# Equilibrium order from dimer-induced subsurface site selection

Dimers on the (001) surface of a zinc-blende alloy $\mathrm{A}_x\mathrm{B}_{1-x}\mathrm{P}$ divide a buried cation layer into two inequivalent sets of rows. If the A and B atoms prefer different rows and can change places, the composition of that layer alternates from row to row. We locate the rows, derive their equilibrium compositions, relate these to the order of the grown film, and evaluate the result for a model of AlInP.

## 1. The sites that dimers distinguish

Let the cubic cell have edge $a_0$, with a cation at the origin and a phosphorus atom at $(a_0/4)(1,1,1)$. The height $z$ is measured along the growth direction $[001]$. In the surface plane, $u$ runs along $[\bar110]$ and $v$ along $[110]$. Each atomic layer is a square net of spacing $d=a_0/\sqrt2$, and successive layers lie $a_0/4$ apart.

With this convention the two downward bonds of a phosphorus atom are displaced by $\pm d/2$ along $v$, and those of a cation by $\pm d/2$ along $u$. Following the bonds down from a phosphorus-terminated surface gives the sites below, where $i$ and $j$ are integers and $u$ and $v$ are counted from a surface site.

| Layer | Species | $u/d$ | $v/d$ |
|---|---|---|---|
| 1 (surface) | P | $i$ | $j$ |
| 2 | cation | $i$ | $j+1/2$ |
| 3 | P | $i+1/2$ | $j+1/2$ |
| 4 | cation | $i+1/2$ | $j$ |

The broken upward bonds of layer 1 lie in the $u$–$z$ plane. We assume that they pair the atoms $i=2m$ and $i=2m+1$, for every integer $m$, into symmetric dimers that line up in rows along $v$. The period along $u$ is then $2d$. Mirror planes pass through the dimer centres, at $u/d=2m+1/2$, and midway between the dimer rows, at $u/d=2m+3/2$.

The mirror through a dimer centre exchanges the layer-2 sites at $u/d=2m$ and $2m+1$, so all cation sites of layer 2 are equivalent. The sites of layer 4 lie on the mirror planes themselves and form two sets:

- **rows $a$**, at $u/d=2m+1/2$, directly beneath the dimers;
- **rows $b$**, at $u/d=2m+3/2$, beneath the gaps between dimer rows.

No symmetry operation of the dimerised surface turns one set into the other. Layer 4 is therefore the uppermost cation layer in which this dimer pattern can make the energy of an atom depend on its row.

## 2. Premises and definitions

The statistical treatment of layer 4 rests on four premises.

1. **Fixed sites.** The dimer pattern is fixed. There are $N$ sites of type $a$ and $N$ of type $b$, each holding one A or one B atom.
2. **Independent sites.** The energy is a sum of site energies $\varepsilon_{Aa}$, $\varepsilon_{Ba}$, $\varepsilon_{Ab}$ and $\varepsilon_{Bb}$, labelled by species and row. They include the effect of the dimers and do not depend on temperature, composition or the occupants of other sites.
3. **Equilibrium.** The atoms of the layer reach thermal equilibrium among these sites at temperature $T$ and at a given mean A fraction $x$, with $0<x<1$.
4. **Large layer.** The limit $N\to\infty$ is taken.

Let $x_a$ and $x_b$ be the fractions of $a$ and $b$ sites held by A. The mean composition and the **row order** $S$ are

$$x=\frac{x_a+x_b}{2},\qquad S=x_a-x_b ,$$

so that

$$x_a=x+\frac S2,\qquad x_b=x-\frac S2 . \tag{1}$$

Both fractions must lie between 0 and 1, which restricts the order to

$$|S|\le S_{\max}=2\min(x,\,1-x). \tag{2}$$

Now take an A atom on an $a$ site and a B atom on a $b$ site and exchange them. The energy cost of this exchange is

$$W=(\varepsilon_{Ab}+\varepsilon_{Ba})-(\varepsilon_{Aa}+\varepsilon_{Bb})=\delta_b-\delta_a , \tag{3}$$

where $\delta_r=\varepsilon_{Ar}-\varepsilon_{Br}$ is the energy of replacing B by A on a site of row $r$. Thus $W$ is counted **per exchanged pair of atoms**, and $W>0$ means that A prefers the rows beneath the dimers. The symmetry argument allows $W$ to differ from zero but fixes neither its size nor its sign, so $W$ is a parameter of the model.

## 3. Free energy of the layer

### Energy

By premise 2, the energy per pair of sites, one $a$ and one $b$, is

$$\frac EN=x_a\varepsilon_{Aa}+(1-x_a)\varepsilon_{Ba}+x_b\varepsilon_{Ab}+(1-x_b)\varepsilon_{Bb}.$$

Collecting terms gives $\varepsilon_{Ba}+\varepsilon_{Bb}+x_a\delta_a+x_b\delta_b$. Inserting (1) and (3) then yields

$$\frac EN=e_0-\frac{WS}{2},\qquad e_0=\varepsilon_{Ba}+\varepsilon_{Bb}+x(\delta_a+\delta_b). \tag{4}$$

The term $e_0$ is constant at fixed $x$. The factor $1/2$ agrees with the definition of $W$: one exchange lowers $x_a$ by $1/N$ and raises $x_b$ by $1/N$, so it lowers $S$ by $2/N$ and raises $E$ by $W$.

### Number of arrangements

The layer contains $M=2Nx$ atoms of A. If $n=Nx_a$ of them occupy $a$ sites, the remaining $M-n$ occupy $b$ sites. The two sets can be filled independently, so the number of arrangements is

$$\Omega(n)=\binom Nn\binom N{M-n}.$$

All these arrangements have the same energy. Since $S=(2n-M)/N$, equation (4) makes that energy a constant minus $nW$. By premise 3 and the Boltzmann distribution, with $k$ the Boltzmann constant, the probability of the value $n$ is

$$P(n)\propto\binom Nn\binom N{M-n}\exp\!\left(\frac{nW}{kT}\right). \tag{5}$$

Stirling's formula, $\ln N!=N\ln N-N+O(\ln N)$, applied to each factorial gives

$$\ln\Omega=-N\,[\,g(x_a)+g(x_b)\,]+O(\ln N),$$

with $g(y)=y\ln y+(1-y)\ln(1-y)$. The remainder divided by $N$ vanishes under premise 4. The free energy per pair of sites, $f=(E-kT\ln\Omega)/N$, therefore becomes

$$f(S)=e_0-\frac{WS}{2}+kT\left[g\!\left(x+\frac S2\right)+g\!\left(x-\frac S2\right)\right]. \tag{6}$$

The weight of a given $S$ is proportional to $\exp(-Nf/kT)$. Any value whose $f$ exceeds the minimum is suppressed exponentially as $N$ grows, so the equilibrium order is the one that minimises (6).

## 4. The equilibrium condition

The derivative of $g$ is $g'(y)=\ln[y/(1-y)]$. By (1), $dx_a/dS=1/2$ and $dx_b/dS=-1/2$. The chain rule gives

$$\frac{df}{dS}=-\frac W2+\frac{kT}{2}\left[\ln\frac{x_a}{1-x_a}-\ln\frac{x_b}{1-x_b}\right], \tag{7}$$

and a second differentiation gives

$$\frac{d^2f}{dS^2}=\frac{kT}{4}\left[\frac1{x_a(1-x_a)}+\frac1{x_b(1-x_b)}\right]>0 .$$

The slope (7) thus increases throughout the interval (2). As $S\to S_{\max}$, either $x_a\to1$ or $x_b\to0$, and the slope tends to $+\infty$. At the opposite end it tends to $-\infty$. It consequently has a single zero, which is the global minimum of $f$.

Setting (7) to zero, multiplying by $2/kT$ and exponentiating gives the equilibrium condition

$$\boxed{\frac{x_a(1-x_b)}{x_b(1-x_a)}=\exp\!\left(\frac W{kT}\right)} \tag{8}$$

The numerator is the probability that a randomly chosen pair of sites has A on $a$ and B on $b$. The denominator is the probability of the exchanged arrangement. Their ratio is the Boltzmann factor of the exchange, and the four site energies enter it through the single combination $W$.

## 5. Row order at $x=1/2$

At $x=1/2$, equation (1) gives $x_a=1-x_b=(1+S)/2$ and $x_b=1-x_a=(1-S)/2$. Condition (8) becomes

$$\left(\frac{1+S}{1-S}\right)^2=\exp\!\left(\frac W{kT}\right).$$

Because $|S|<1$, the ratio in brackets is positive and equals $\exp(W/2kT)$. Solving for $S$ gives

$$S=\frac{e^{W/2kT}-1}{e^{W/2kT}+1}.$$

The identity $(e^{2y}-1)/(e^{2y}+1)=\tanh y$, with $y=W/4kT$, turns this into

$$\boxed{S=\tanh\!\left(\frac{W}{4kT}\right)} \tag{9}$$

One factor of 2 in the denominator comes from the square root, since an exchange alters two sites. The other comes from the identity for the hyperbolic tangent.

Differentiating (9) gives the sensitivity to temperature, and inverting it gives the exchange energy that belongs to a given row order:

$$\frac{dS}{dT}=-\frac{W}{4kT^2}\,(1-S^2),\qquad W=4kT\,\operatorname{artanh}S . \tag{10}$$

## 6. Row order at any composition

Define $q=4x(1-x)$, which lies in the range $0<q\le1$. With (1), the two products in (8) are

$$x_a(1-x_b)=\frac{q+S^2}{4}+\frac S2,\qquad x_b(1-x_a)=\frac{q+S^2}{4}-\frac S2 .$$

Divide their difference by their sum and use (8):

$$\frac{2S}{q+S^2}=\frac{e^{W/kT}-1}{e^{W/kT}+1}=\tanh\!\left(\frac W{2kT}\right)\equiv t .$$

This is the quadratic equation $tS^2-2S+qt=0$. For $t\ne0$ its roots are $S=\left(1\pm\sqrt{1-qt^2}\right)/t$. Since $|t|<1$, the root with the plus sign has a magnitude above 1 and violates (2). Multiplying the numerator and denominator of the other root by $1+\sqrt{1-qt^2}$ gives

$$S=\frac{qt}{1+\sqrt{1-qt^2}} , \tag{11}$$

which also covers $t=0$. At $q=1$, the half-angle identity for the hyperbolic tangent reduces (11) to (9). Four consequences follow for $W>0$.

- **Trends.** Raising $q$ or $t$ increases the numerator and decreases the denominator. The order therefore peaks at $x=1/2$ and falls as the temperature rises.
- **Weak selection.** For $W\ll kT$, $t$ is $W/2kT$ to first order, and $S$ is $x(1-x)W/kT$ to the same order.
- **Strong selection.** As $W/kT\to\infty$, $t\to1$ and $S\to1-|1-2x|=S_{\max}$. The minority species then lies wholly in its preferred rows.
- **No critical temperature.** Expression (11) is smooth and positive at every finite $T>0$. The slope (7) at $S=0$ is $-W/2$ at all temperatures, so the random layer is not an equilibrium state.

The row order $S$ from (11) is plotted against the mean A fraction $x$ for $W/kT=1$, 2, 4 and 8, together with the limit $S_{\max}$ from (2). Every curve is symmetric about its peak at $x=1/2$. As $W/kT$ grows, the shape changes from nearly the parabola $x(1-x)W/kT$ of weak selection towards the triangle $S_{\max}$, where the supply of minority atoms limits the order.

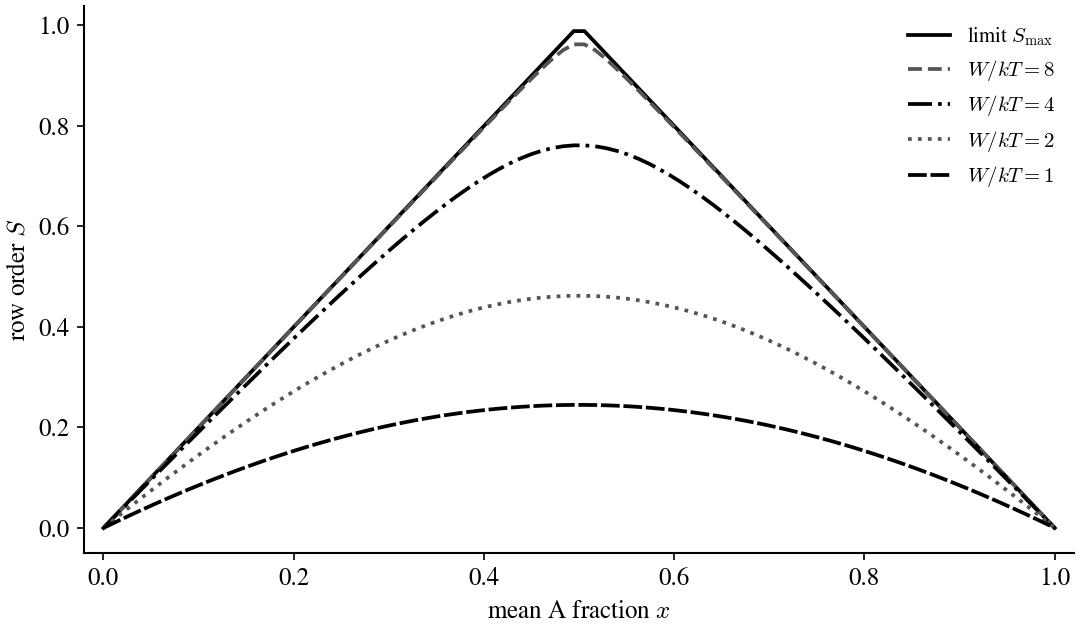

## 7. From one layer to the film

Two further premises connect the row order to the grown film.

5. **Freezing.** Growth proceeds layer by layer at constant $T$ and $x$. Each cation layer equilibrates while it is layer 4 and keeps its occupations once it is buried deeper.
6. **Single domain per layer.** The dimer pattern has one position across the region considered while each layer equilibrates.

Successive cation layers are $a_0/2$ apart in height, and the table in section 1 shows that their sites are offset by $d/2$ along $u$. The rows $a$ repeat every $2d$. Those of the next layer must therefore be shifted by either $+d/2$ or $-d/2$.

If the shift has the same sign at every step, the rows $a$ lie on planes of constant $u-z/\sqrt2$ or of constant $u+z/\sqrt2$. These are the $(1\bar11)$ and $(\bar111)$ planes, respectively. The cation planes of that orientation are then alternately A-rich and B-rich, which defines CuPt-type order. The two signs give two variants of this order, one on each of these two orientations.

The free energy (6) is the same for both shifts, so the stacking needs a parameter of its own. Choose one variant as the reference. Let $p$ be the fraction of layers whose rows $a$ lie on its A-rich planes; in the other layers they lie on its B-rich planes. The mean A fractions of the two sets of planes are $px_a+(1-p)x_b$ and $px_b+(1-p)x_a$. Their difference is the **film order**

$$\eta=(2p-1)\,S . \tag{12}$$

Since $0\le p\le1$, we have $|\eta|\le|S|$. At $x=1/2$, inserting $|\eta|$ in place of $S$ in the second relation of (10) therefore gives a lower bound on $|W|$.

## 8. Numerical illustration: AlInP under phosphorus dimers

Consider a model of $\mathrm{Al}_x\mathrm{In}_{1-x}\mathrm{P}$ that obeys premises 1 to 6, with A = Al and B = In. Assume an exchange energy $W$ of 0.2 eV, with Al preferring the rows beneath the dimers, and assume a registry fraction $p$ of 0.9. Both are model parameters, so the results below belong to the model and are not properties of real AlInP.

Take $x=1/2$ and a growth temperature of 950 K. Then $kT$ is 81.9 meV and $W/kT$ is 2.44, so the ratio in (8) is 11.5. Equation (9) gives a row order $S$ of 0.545. Aluminium occupies 77.2 % of the sites beneath the dimers and 22.8 % of the sites between them.

By (10), the slope $dS/dT$ at this point is −4.52 × 10⁻⁴ per kelvin. The table shows the effect of moving the temperature, from (9), or the composition, from (11).

| $T$ (K) | $x$ | $S$ | $x_a$ | $x_b$ |
|---|---|---|---|---|
| 850 | 0.5 | 0.593 | 0.797 | 0.203 |
| 950 | 0.5 | 0.545 | 0.772 | 0.228 |
| 1050 | 0.5 | 0.502 | 0.751 | 0.249 |
| 950 | 0.4 | 0.514 | 0.657 | 0.143 |

Heating from 950 K to 1050 K lowers the row order by 7.7 %. Reducing the Al fraction from 0.5 to 0.4 at 950 K lowers it by 5.6 %.

At $x=1/2$ and 950 K, equation (12) gives a film order $\eta$ of 0.436. This is 20 % below the row order, a larger loss than either of those changes causes. Inserting this film order in (10) gives a lower bound of 0.153 eV on the exchange energy, compared with the assumed 0.2 eV.